# Stability of a step train with asymmetric attachment

## Problem

A Si(111) wafer with a miscut of 2° grows by step flow in SiH$_4$ at 850 °C. Its surface is modelled as a staircase of straight, parallel steps. Each step collects a fraction $p$ of the silicon delivered to its lower terrace and a fraction $1-p$ of that delivered to its upper terrace.

**(a)** Find the growth rate of a perturbation with phase $\varphi$ per step by a normal-mode calculation.

**(b)** Find it again from the sum of squared terrace-width deviations, without normal modes.

**(c)** State for which $p$ the train is stable, and which perturbation grows fastest when it is not.

**(d)** Evaluate the model for assumed growth parameters.

**(e)** State what each derivation assumes.

## Conventions and velocity law (4 marks)

The $x$ axis points down the staircase. Step $n$ stands at $x_n(t)$, and $n$ increases with $x$. The terrace of width

$$\ell_n=x_{n+1}-x_n$$

is the lower terrace of step $n$ and the upper terrace of step $n+1$.

The flux $F$ is the net number of silicon atoms incorporated per unit area and time, equal on all terraces. $N_0$ is the number of silicon atoms per unit area in one layer, whose height $h$ is the step height. Temperature and gas supply are held fixed, so $F$ and $p$ are constant in time. The fraction $p$, with $0\le p\le1$, is taken to be independent of terrace width.

Every atom counted in $F$ joins one of the two steps that bound its terrace. The terraces store no atoms and nucleate no islands, and the steps interact through the shared flux alone.

In a time $dt$, a length $L$ of step $n$ receives $F\,[\,p\,\ell_n+(1-p)\,\ell_{n-1}]\,L\,dt$ atoms. An advance $dx_n$ uses $N_0L\,dx_n$ atoms. Equating the two gives

$$\frac{dx_n}{dt}=\frac{F}{N_0}\big[\,p\,\ell_n+(1-p)\,\ell_{n-1}\big].$$

Terrace $n$ gives $p$ of its atoms to step $n$ and $1-p$ to step $n+1$, so all its atoms are counted once.

If all widths equal $\ell$, every step moves at $v=F\ell/N_0$ and the spacing persists. A step then passes a fixed point once per time $\ell/v=N_0/F$ and raises the surface there by $h$. The film therefore grows at the rate $G=hF/N_0$, and $F/N_0$ is the number of layers grown per unit time.

## (a) First derivation: normal modes of the step positions (5 marks)

Write the positions as the uniform train plus displacements,

$$x_n(t)=n\ell+vt+\xi_n(t).$$

The widths are then $\ell_n=\ell+\xi_{n+1}-\xi_n$ and $\ell_{n-1}=\ell+\xi_n-\xi_{n-1}$. Insert them into the velocity law. The terms in $\ell$ add up to $v$ and cancel against the uniform motion, which leaves

$$\frac{d\xi_n}{dt}=\frac{F}{N_0}\big[\,p(\xi_{n+1}-\xi_n)+(1-p)(\xi_n-\xi_{n-1})\big].$$

No term has been dropped, because the velocity law is linear in the widths.

The coefficients do not depend on $n$, so the trial solution $\xi_n=\varepsilon\,e^{in\varphi+\sigma t}$ turns all the equations into a single one:

$$\sigma=\frac{F}{N_0}\big[\,p\,(e^{i\varphi}-1)+(1-p)(1-e^{-i\varphi})\big].$$

Use $e^{\pm i\varphi}=\cos\varphi\pm i\sin\varphi$. The real part of the bracket is

$$-p(1-\cos\varphi)+(1-p)(1-\cos\varphi)=-(2p-1)(1-\cos\varphi),$$

and its imaginary part is $p\sin\varphi+(1-p)\sin\varphi=\sin\varphi$. Hence $\sigma=\sigma_r+i\omega$ with

$$\boxed{\;\sigma_r=-\frac{F}{N_0}(2p-1)(1-\cos\varphi)\;},\qquad \omega=\frac{F}{N_0}\sin\varphi .$$

For real $\varepsilon$ the real part of the trial solution is the physical displacement

$$\xi_n=\varepsilon\,e^{\sigma_rt}\cos(n\varphi+\omega t).$$

Its amplitude changes at the rate $\sigma_r$. For $0<\varphi<\pi$ a crest keeps $n\varphi+\omega t$ constant, so it passes to steps of lower index, up the staircase relative to the steps.

## (b) Second derivation: sum of squared width deviations (5 marks)

Take a train that repeats after $M$ steps, so that $\ell_{n+M}=\ell_n$, and let $\ell$ be the mean width. The deviations $u_n=\ell_n-\ell$ satisfy $\sum_nu_n=0$, where sums run over one period.

Terrace $n$ widens when step $n+1$ advances and narrows when step $n$ advances. The difference of the two velocities is

$$\frac{du_n}{dt}=\frac{F}{N_0}\big[\,p\,u_{n+1}+(1-2p)\,u_n-(1-p)\,u_{n-1}\big].$$

**Balance for any perturbation.** Let $S=\sum_nu_n^2$. Periodicity gives $\sum_nu_nu_{n-1}=\sum_nu_nu_{n+1}$, so that

$$\frac{dS}{dt}=2\sum_nu_n\frac{du_n}{dt}=\frac{2F}{N_0}(2p-1)\Big[\sum_nu_nu_{n+1}-\sum_nu_n^2\Big].$$

Periodicity also gives $\sum_n(u_{n+1}-u_n)^2=2\sum_nu_n^2-2\sum_nu_nu_{n+1}$. Therefore

$$\frac{dS}{dt}=-\frac{F}{N_0}(2p-1)\sum_n(u_{n+1}-u_n)^2 .$$

**Perturbation of phase $\varphi$ per step.** Let $\varphi=2\pi k/M$ with $k$ an integer from 1 to $M-1$. A real sinusoid $u_n=A\cos(n\varphi+\theta)$ obeys

$$u_{n+1}+u_{n-1}=2\cos\varphi\;u_n .$$

This relation survives in time. The combination $q_n=u_{n+1}+u_{n-1}-2\cos\varphi\,u_n$ obeys the same linear rate equation as $u_n$, because the coefficients do not depend on $n$. It starts at zero for all $n$, and by uniqueness of the solution it stays zero. The perturbation thus remains a sinusoid of phase $\varphi$ per step, while $A$ and $\theta$ may change.

Multiply the relation by $u_n$ and sum over a period to get $\sum_nu_nu_{n+1}=\cos\varphi\;S$. The sum of squared differences is then $2(1-\cos\varphi)S$, and the balance becomes

$$\frac{dS}{dt}=-\frac{2F}{N_0}(2p-1)(1-\cos\varphi)\,S .$$

For $\varphi\ne\pi$, $S=MA^2/2$. For $\varphi=\pi$ the deviations are $u_n=(-1)^nB$ and $S=MB^2$. In both cases $S$ is proportional to the square of the amplitude, so the amplitude changes at half the relative rate of $S$:

$$\sigma_r=\frac{1}{2S}\frac{dS}{dt}=-\frac{F}{N_0}(2p-1)(1-\cos\varphi).$$

This is the rate found in (a). The two amplitudes can be compared because $u_n=\xi_{n+1}-\xi_n$, which multiplies a mode by the constant $e^{i\varphi}-1$ and leaves its growth rate unchanged.

## (c) Stability and pairing (2 marks)

The factor $1-\cos\varphi$ is positive for $0<\varphi\le\pi$, and this interval covers all non-uniform modes because $\cos\varphi$ is even and has period $2\pi$.

- **$p>1/2$:** $\sigma_r<0$ for every such $\varphi$, and the train is stable.
- **$p=1/2$:** $\sigma_r=0$, and each mode keeps its amplitude.
- **$p<1/2$:** $\sigma_r>0$ for every such $\varphi$, and the train is unstable.

In the unstable case the rate is largest where $\cos\varphi=-1$, at $\varphi=\pi$:

$$\sigma_\pi=\frac{2F}{N_0}(1-2p),\qquad \omega=0 .$$

Neighbouring steps then move in opposite directions relative to the uniform train. Every second terrace narrows and the others widen, so the steps form pairs.

Which perturbations grow at a given $p$, and which of them grows fastest? The plot shows $\sigma_r$ in units of the layer rate $F/N_0$ against the phase $\varphi$ for five values of $p$. The curves for $p<1/2$ rise to their largest value at $\varphi=\pi$, the one for $p=1/2$ stays at zero, and those for $p>1/2$ lie below zero as mirror images of the first.

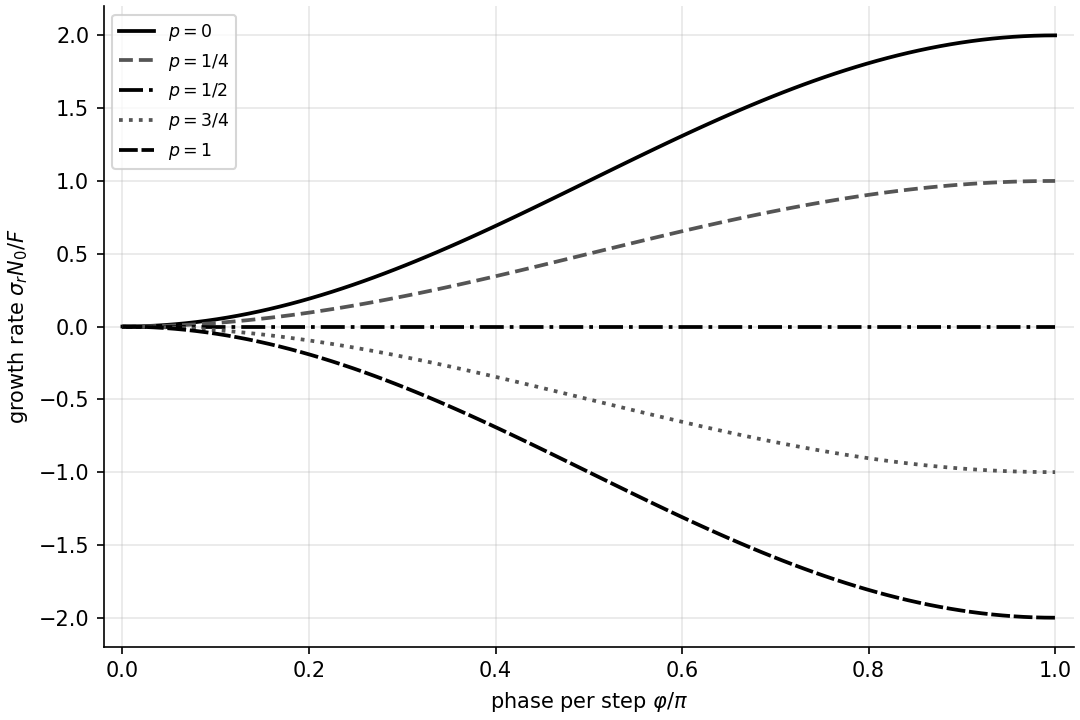

## (d) Evaluation (2 marks)

Assume a step height $h=$ 0.3 nm and a growth rate $G=$ 1 nm/s. The layer rate is $F/N_0=G/h=$ 3.33 s$^{-1}$. The miscut angle $\alpha=$ 2° sets the mean terrace width $\ell=h/\tan\alpha=$ 8.59 nm, and the steps advance at $v=$ 28.6 nm/s.

For the assumed fractions $p=$ 0.4 (unstable) and $p=$ 0.6 (stable) the growth rates are:

| $\varphi$ | $\sigma_r$ in s$^{-1}$ at $p=$ 0.4 | $\sigma_r$ in s$^{-1}$ at $p=$ 0.6 |
|---|---|---|
| $\pi/4$ | 0.195 | −0.195 |
| $\pi/2$ | 0.667 | −0.667 |
| $\pi$ | 1.33 | −1.33 |

Let the steps start with alternating displacements $\xi_n=(-1)^n\varepsilon$ and $\varepsilon=$ 0.5 nm. At $p=$ 0.4 the narrowing terraces have the width $\ell-2\varepsilon e^{\sigma_\pi t}$, which reaches zero at

$$t_c=\frac{1}{\sigma_\pi}\ln\frac{\ell}{2\varepsilon}.$$

The number of layers grown by then is

$$\frac{F}{N_0}\,t_c=\frac{1}{2(1-2p)}\ln\frac{\ell}{2\varepsilon},$$

which does not contain $F$. The model gives $t_c=$ 1.61 s, or 5.38 layers and a film thickness of 1.61 nm. At $p=$ 0.6 the same displacements shrink to 0.0582 nm in the same time.

These values belong to the model with its assumed $h$, $G$ and $p$.

## (e) What each derivation assumes (2 marks)

**Both derivations** rest on the velocity law and its premises: uniform constant $F$, constant $p$, full incorporation at the two bounding steps, no stored atoms, no islands and straight steps. Both require all $\ell_n>0$, since the law describes separate steps. Neither needs a small amplitude, since the law is linear in the widths.

**The first derivation** assumes a solution of the form $e^{in\varphi+\sigma t}$. On an infinite train it admits any real $\varphi$. It yields the frequency $\omega$ as well as the growth rate.

**The second derivation** assumes a train that repeats after $M$ steps, so it covers phases $\varphi=2\pi k/M$. It uses real widths, and it does not yield $\omega$. Its balance for $S$ holds before any sinusoid is chosen: for $p>1/2$, $S$ decreases as long as the widths are unequal, whatever the shape of the perturbation.